Thermal switching threshold of a resistor with activated conduction

A resistor whose resistance falls on heating can reach a largest voltage beyond which its cool state no longer exists. This page derives when that happens, at which temperature, and at which voltage.

1. Premises and conventions

Temperatures are absolute, k is the Boltzmann constant, and e is the base of natural logarithms. Voltage V and current I are taken as non-negative. The subscript 0 refers to the ambient temperature T₀ > 0.

(a) The active volume has one uniform temperature T.

(b) Its resistance depends on temperature alone and is thermally activated:

R(T) = R_inf exp(E/kT), with R_inf > 0 and E > 0.

Ohm's law V = I R(T) holds at each temperature, so R does not depend on the electric field. We write R₀ = R(T₀).

(c) The electrical power IV becomes heat in the active volume. Heat leaves to the ambient at the rate (T − T₀)/R_th, with a constant thermal resistance R_th > 0.

(d) For changes in time, the active volume has a constant heat capacity C > 0.

Sections 2 to 7 take these premises to hold for all T ≥ T₀.

2. The steady states, labelled by temperature

In a steady state the heat produced equals the heat removed:

T − T₀ = R_th I V. (1)

Put I = V/R(T) into (1) and solve for V². Then put V = I R(T) into (1) and solve for I²:

V² = (T − T₀) R(T)/R_th, (2)
I² = (T − T₀)/[R_th R(T)]. (3)

Each temperature T ≥ T₀ thus gives one point of the current-voltage curve. In (3) the numerator rises with T and R(T) falls, so I rises strictly with T. It starts at zero for T = T₀ and grows without bound, because R(T) ≤ R₀. Each current therefore belongs to one temperature and one voltage.

The voltage behaves differently. In (2) the factor T − T₀ rises while R(T) falls, and the competition between them decides the shape of the curve.

3. The differential resistance

From premise (b), ln R = ln R_inf + E/kT, and hence

d ln R/dT = −E/(kT²).

Take the logarithm of (2) and of (3) for T > T₀ and differentiate:

2 d ln V/dT = 1/(T − T₀) − E/(kT²),
2 d ln I/dT = 1/(T − T₀) + E/(kT²).

Define the dimensionless feedback strength

x(T) = E (T − T₀)/(kT²). (4)

Divide the first derivative by the second and multiply numerator and denominator by T − T₀. This gives d ln V/d ln I = (1 − x)/(1 + x). Since dV/dI = (V/I) d ln V/d ln I and V/I = R(T),

dV/dI = R(T) (1 − x)/(1 + x). (5)

At T = T₀ we have x = 0, and (5) gives the cold resistance R₀. The denominator is positive for every T ≥ T₀, so the sign of dV/dI is the sign of 1 − x. The voltage has a stationary point where x = 1, which means

T − T₀ = kT²/E. (6)

4. When negative differential resistance exists

By (5), a falling part of the curve requires x > 1 at some temperature. We therefore look for the largest value of x. Differentiating (4),

dx/dT = (E/k) [1/T² − 2(T − T₀)/T³] = (E/k) (2T₀ − T)/T³.

So x rises from zero at T₀ to a maximum at T = 2T₀ and then falls towards zero as T → ∞. The maximum is

x(2T₀) = E T₀/(4kT₀²) = E/(4kT₀). (7)

Three cases follow.

• E < 4kT₀: x stays below 1, dV/dI is positive everywhere, and the voltage rises steadily with current.

• E = 4kT₀: x touches 1 at T = 2T₀ alone. The slope vanishes at that one point and is positive elsewhere, so the voltage still rises with current.

• E > 4kT₀: x crosses 1 twice, once on each side of 2T₀. The slope is negative between the crossings.

To find the crossings, multiply (6) by E and collect terms:

kT² − ET + ET₀ = 0.

The quadratic formula gives

T₁ = (E/2k) [1 − √(1 − 4kT₀/E)],
T₂ = (E/2k) [1 + √(1 − 4kT₀/E)]. (8)

As the current rises, the voltage climbs to a maximum at T₁, falls to a minimum at T₂, and climbs again. With current plotted against voltage, this is an S-shaped curve. The maximum is the threshold voltage V_th and the minimum is the holding voltage V_h.

The two temperatures in (8) contain neither R_inf nor R_th. Under these premises, a change of cooling shifts the threshold voltage but not the threshold temperature.

5. The threshold voltage

Insert T = T₁ into (2). The factor T₁ − T₀ equals kT₁²/E by (6). The resistance also simplifies. From premise (b),

ln[R(T₁)/R₀] = E/(kT₁) − E/(kT₀) = −E (T₁ − T₀)/(k T₀ T₁).

Replace T₁ − T₀ by kT₁²/E. The factors E and k cancel, as does one factor T₁, leaving −T₁/T₀. Hence

R(T₁) = R₀ exp(−T₁/T₀), (9)

and the threshold voltage obeys

V_th² = (R₀/R_th) (kT₁²/E) exp(−T₁/T₀). (10)

The derivation of (9) used nothing about T₁ except (6), which T₂ satisfies too. The holding voltage V_h therefore follows from (10) with T₂ in place of T₁.

By (1) and (6), the power at threshold is

P_th = (T₁ − T₀)/R_th = kT₁²/(E R_th). (11)

6. The limit of large activation energy

Let ε = kT₀/E and τ = T₁/T₀. The first line of (8) reads τ = [1 − √(1 − 4ε)]/(2ε). Multiply numerator and denominator by 1 + √(1 − 4ε). The numerator becomes 4ε, so

τ = 2/[1 + √(1 − 4ε)] = 1 + ε + 2ε² + … (12)

The series follows from √(1 − 4ε) = 1 − 2ε − 2ε² − … To leading order, the temperature rise at threshold is

T₁ − T₀ ≈ kT₀²/E. (13)

In the same variables, (10) becomes

V_th² = (R₀/R_th) (kT₀²/E) τ² exp(−τ). (14)

For ε → 0 we have τ → 1, so the last two factors tend to 1/e:

V_th² ≈ (R₀/R_th) kT₀²/(eE). (15)

The factor 1/e has a direct meaning: by (9), the resistance at threshold has dropped to R₀/e in this limit.

The next terms come from inserting (12) into the logarithm of τ² exp(−τ). With δ = τ − 1,

2 ln τ − τ = −1 + δ − δ² + … = −1 + ε + ε² + …

and exponentiation gives

τ² exp(−τ) = (1/e) (1 + ε + 3ε²/2 + …). (16)

A bound holds for every E > 4kT₀. Section 4 showed that T₀ < T₁ < 2T₀, so 1 < τ < 2. The derivative of τ² exp(−τ) is τ(2 − τ) exp(−τ), which is positive in this interval. The function therefore lies between its end values 1/e and 4/e². Consequently the threshold voltage from (10) exceeds the estimate from (15), by a factor smaller than 2/√e = 1.21.

7. Why the voltage maximum is a switching point

Let an ideal voltage source hold V across the resistor. By premises (c) and (d),

C dT/dt = V²/R(T) − (T − T₀)/R_th.

Write V_s²(T) for the right-hand side of (2), which is the squared voltage of the steady state at temperature T. Then

C dT/dt = [V² − V_s²(T)]/R(T). (17)

The resistor heats where V exceeds V_s(T) and cools where V is smaller. A steady state is therefore stable where V_s rises with T and unstable where it falls.

Take E > 4kT₀ and start at T = T₀.

• For 0 < V < V_th, V_s(T) reaches V at one temperature below T₁. The resistor heats up to that temperature and settles there.

• For V > V_th, the bracket in (17) is positive for all T from T₀ to T₂, because V_s does not exceed V_th in this range. The temperature runs past T₁ and T₂. Above T₂, V_s grows without bound, since R(T) > R_inf, so the resistor settles at a temperature above T₂.

This jump from the cool branch to the hot branch is the thermal switching. For E ≤ 4kT₀, V_s rises strictly with T, each voltage has one steady state, and there is no jump.

With an ideal current source the balance is instead

C dT/dt = I² R(T) − (T − T₀)/R_th = R(T) [I² − I_s²(T)],

where I_s²(T) is the right-hand side of (3). Since I_s rises with T, every steady state is stable under current control, including those with dV/dI < 0.

8. How the ambient temperature shifts the threshold

Heat from neighbouring devices raises T₀. Keep R_inf, E and R_th fixed. By (2) at T = T₁,

2 ln V_th = ln(T₁ − T₀) + E/(kT₁) + ln(R_inf/R_th).

Differentiate with respect to T₀, remembering that T₁ depends on T₀:

2 d ln V_th/dT₀ = [1/(T₁ − T₀) − E/(kT₁²)] dT₁/dT₀ − 1/(T₁ − T₀).

The square bracket vanishes by (6). Therefore

d ln V_th/dT₀ = −1/[2(T₁ − T₀)]. (18)

A warmer ambient lowers the threshold voltage, and the relative change per kelvin is set by the temperature rise at threshold.

9. Illustration: a nanoscale amorphous Ge₂Sb₂Te₅ cell

Consider a model cell in which a small volume of amorphous Ge₂Sb₂Te₅ sits between two electrodes. The ambient temperature is T₀ = 300 K. The parameters of the model are assumed, not measured:

activation energy E = 0.3 eV,
cold resistance R₀ = 10⁶ Ω,
thermal resistance R_th = 5 × 10⁶ K/W.

The premises are assumed to hold from T₀ up to 400 K, and the model makes no statement about hotter states.

Existence. The required minimum is 4kT₀ = 0.103 eV. The assumed activation energy is larger, so the curve has a voltage maximum.

Temperature. The first line of (8) gives T₁ = 332 K, which lies inside the assumed range. The rise at threshold is 31.6 K, whereas the leading estimate (13) gives 25.9 K.

Voltage. By (9) the resistance has fallen to 331 kΩ. Equation (10) then gives

V_th = 1.45 V.

The leading estimate (15) gives 1.38 V, which is lower, as the bound in section 6 requires.

Current and power. The threshold current is V_th/R(T₁) = 4.37 µA, and the power (11) is 6.32 µW.

Three steady states from (2), (3) and (4) show the turn of the curve:

T = 315 K: x = 0.526, V = 1.31 V, I = 2.28 µA
T = 332 K: x = 1, V = 1.45 V, I = 4.37 µA
T = 400 K: x = 2.18, V = 1.05 V, I = 19.1 µA

From the second state to the third the current rises while the voltage falls.

Under voltage control, any fixed voltage above V_th heats this cell past 400 K. The reason is (17): within the assumed range no steady state has a voltage above V_th. Where the cell goes after that lies outside the model's range.

The steady-state voltage V_s(T) of the cell is plotted against its temperature over the assumed range, with T₀ = 300 K, E = 0.3 eV, R₀ = 10⁶ Ω and R_th = 5 × 10⁶ K/W held fixed. It climbs from zero to V_th = 1.45 V at T₁ = 332 K and then falls up to 400 K. Under voltage control, the states to the left of the maximum are stable and those to the right are unstable.

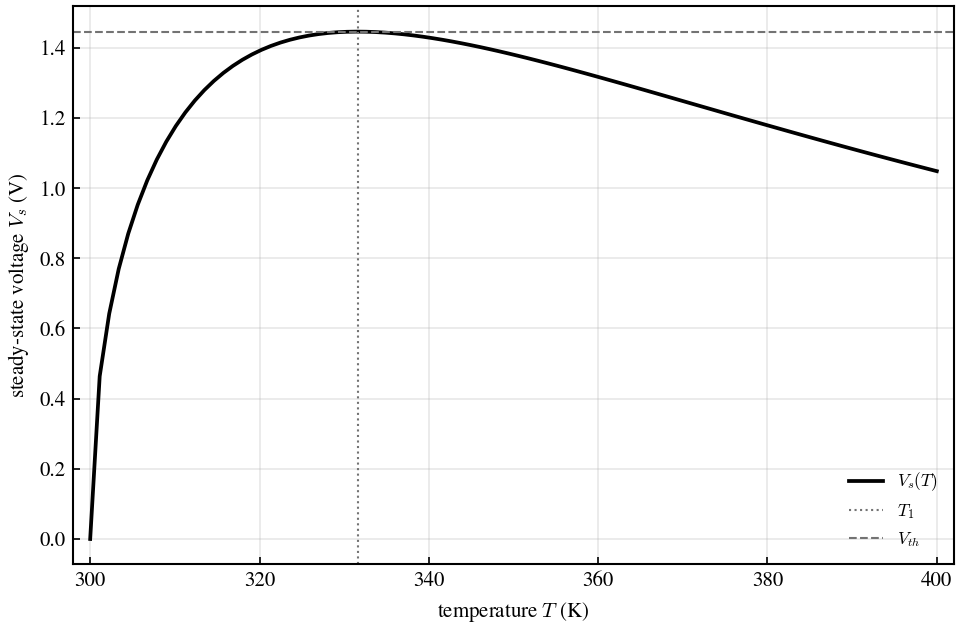

Ambient heating. By (18), the threshold voltage falls at a rate of 1.58 percent per kelvin of ambient warming. If the ambient is 10 K warmer, with R_inf, E and R_th unchanged, the full calculation from (8) and (10) gives V_th = 1.24 V. A drive voltage between this value and 1.45 V leaves the cell on its cool branch at the original ambient temperature but heats it past 400 K at the higher one.